# Degrees of freedom of the total gauge variance: limits and scaling

## Model

Each of $o$ CD-SEM tools measures the critical dimension of $p$ wafers $n$ times ($o,p,n\ge2$). Tools and wafers are random draws. A reading is a constant plus independent, zero-mean normal effects of wafer, tool, interaction and repeat error. The last three give the gauge variance $\gamma=\sigma_O^2+\sigma_{PO}^2+\sigma_E^2$, with all components positive.

By Cochran's theorem the analysis-of-variance mean squares are independent, with $\nu_iMS_i/\theta_i\sim\chi^2_{\nu_i}$:

| Source | $\nu_i$ | Expectation $\theta_i$ | Weight $a_i$ |
|---|---|---|---|
| Tool, $O$ | $o-1$ | $\sigma_E^2+n\sigma_{PO}^2+pn\sigma_O^2$ | $1/(pn)$ |
| Interaction, $PO$ | $(o-1)(p-1)$ | $\sigma_E^2+n\sigma_{PO}^2$ | $(p-1)/(pn)$ |
| Repeat, $E$ | $op(n-1)$ | $\sigma_E^2$ | $(n-1)/n$ |

Since $\sum a_i\theta_i=\gamma$, the estimate

$$\hat\gamma=\sum a_iMS_i=\frac{MS_O+(p-1)MS_{PO}+p(n-1)MS_E}{pn}$$

is unbiased, with variance $2\sum(a_i\theta_i)^2/\nu_i$. Matching this to $2\gamma^2/\nu$, the variance of $\gamma\chi^2_\nu/\nu$, gives

$$\nu=\frac{(\sum a_i\theta_i)^2}{\sum(a_i\theta_i)^2/\nu_i}.$$

Replacing $\theta_i$ by $MS_i$ gives Satterthwaite's estimated degrees of freedom. The limits below concern $\nu$ itself.

## Dimensional analysis

The three variances share the dimension length squared, so $\nu$ depends on the counts and two ratios:

$$\rho=\frac{\sigma_O^2}{\sigma_{PO}^2+\sigma_E^2},\qquad t=\frac{\sigma_{PO}^2}{\sigma_{PO}^2+\sigma_E^2}.$$

Put $m=1-1/n$ and $\beta=t+(1-t)/n$. In units of $\sigma_{PO}^2+\sigma_E^2$, the terms $a_i\theta_i$ are $\rho+\beta/p$, $(p-1)\beta/p$ and $m(1-t)$. Hence

$$\nu=\frac KD,\qquad K=(o-1)(1+\rho)^2,\qquad D=\rho^2+\frac{2\beta\rho+\kappa}{p},$$

where $\kappa=\beta^2+(1-1/o)\,m(1-t)^2/n$.

## Limits and crossovers

**Wafers.** Factoring out $\rho^2$ gives $\nu=\nu_\infty/(1+p_*/p)$, with ceiling $\nu_\infty=K/\rho^2$ and crossover $p_*=(2\beta\rho+\kappa)/\rho^2$. Thus

$$\nu\simeq\nu_\infty\frac{p}{p_*}\left(1-\frac p{p_*}\right)\quad(p\ll p_*),\qquad \nu\simeq\nu_\infty\left(1-\frac{p_*}p\right)\quad(p\gg p_*).$$

**Tool variance.** Expanding in $\rho$ and in $1/\rho$,

$$\nu\simeq\frac{(o-1)p}{\kappa}\left[1+2\left(1-\frac\beta\kappa\right)\rho\right]\quad(\rho\to0),$$

$$\nu\simeq(o-1)\left[1+\frac{2(1-\beta/p)}{\rho}\right]\quad(\rho\to\infty).$$

The two terms of $D$ balance at $\rho_*=(\beta+\sqrt{\beta^2+\kappa p})/p$.

**Interaction share.** To first order at each end,

$$p(D-\rho^2)\simeq\frac{2\rho}{n}+\frac{on-n+1}{on^2}+2m\left(\rho+\frac1{on}\right)t\quad(t\to0),$$

$$p(D-\rho^2)\simeq1+2\rho-2m(1+\rho)(1-t)\quad(t\to1).$$

Interaction overtakes averaged repeat error in $\beta$ at $t_*=1/(n+1)$.

**Repeats.** Collecting powers of $n$ gives $D=D_0+G$, with $G=D_1/n+D_2/n^2$ and

$$D_0=\rho^2+\frac{2\rho t+t^2}{p},\quad D_1=\frac{1-t}{p}\left[2(\rho+t)+\frac{o-1}{o}(1-t)\right],\quad D_2=\frac{(1-t)^2}{op}.$$

The crossover is $n_*=D_1/D_0$. For $n\ll n_*$, $\nu\simeq(K/G)(1-D_0/G)$. As $n\to\infty$, $\nu\simeq(K/D_0)(1-n_*/n)$, which saturates.

**Tools.** Write $D=\bar D-c/o$, where $c=m(1-t)^2/(np)$ and $\bar D>c$ is independent of $o$. At $o=2$, $\nu=(1+\rho)^2/(\bar D-c/2)$. For large $o$, $\nu\simeq(K/\bar D)[1+c/(\bar Do)]$. Between these ends $\nu/(o-1)$ changes by less than a factor of two, so adding tools does not saturate.

## Three tools, ten wafers, two repeats

Assume model values $\sigma_O$ = 0.3 nm, $\sigma_{PO}$ = 0.2 nm and $\sigma_E$ = 0.4 nm. Then $\sqrt\gamma$ = 0.539 nm, $\rho$ = 0.450 and $t$ = 0.200.

The crossovers are $p_*$ = 4.97, $\rho_*$ = 0.284, $n_*$ = 0.653 and $t_*$ = 0.333. The design lies beyond the first three. At fixed $t$, $\nu$ runs from 42.9 as $\rho\to0$ to 2 as $\rho\to\infty$.

| Design | $\nu$ | Relative standard deviation of $\hat\gamma$, $\sqrt{2/\nu}$ |
|---|---|---|
| As given | 13.9 | 0.380 |
| Repeats doubled | 16.0 | 0.353 |
| Wafers doubled | 16.6 | 0.347 |
| Unlimited wafers | 20.8 | 0.310 |
| Tools doubled | 34.4 | 0.241 |

For this design and these assumed variances, doubling the tools gives more degrees of freedom than any number of additional wafers.

The plot below shows $\nu$ against the number of wafers at fixed $\rho$ = 0.450 and $t$ = 0.200, for the given tools and repeats and with either count doubled. With three tools and two repeats, $\nu$ reaches half its ceiling $\nu_\infty$ = 20.8 at $p_*$ = 4.97, and doubling the repeats only speeds the approach to the same ceiling. Six tools raise the ceiling itself to 51.9 and exceed the three-tool ceiling with only four wafers.

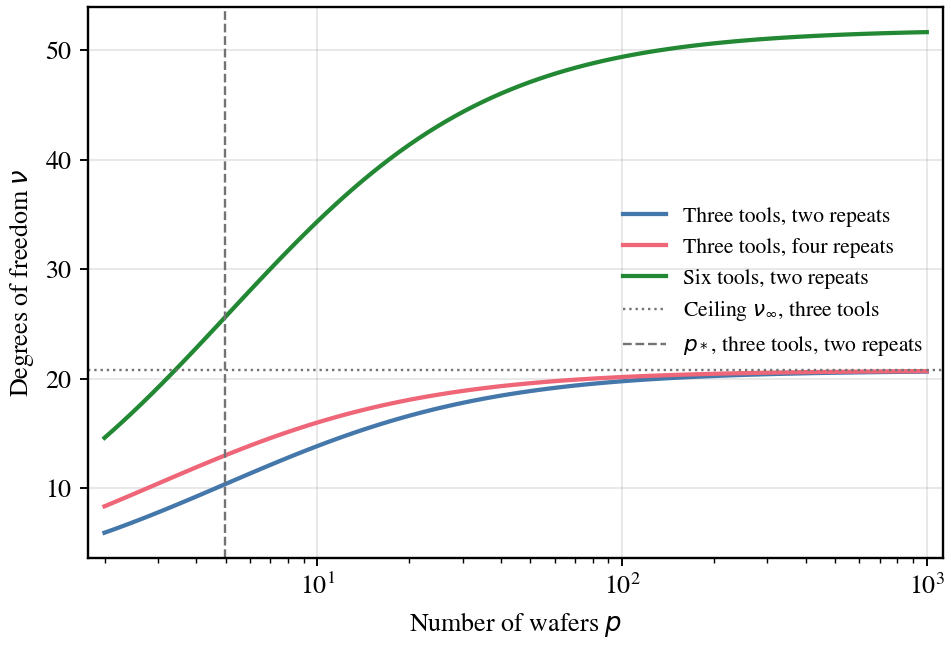

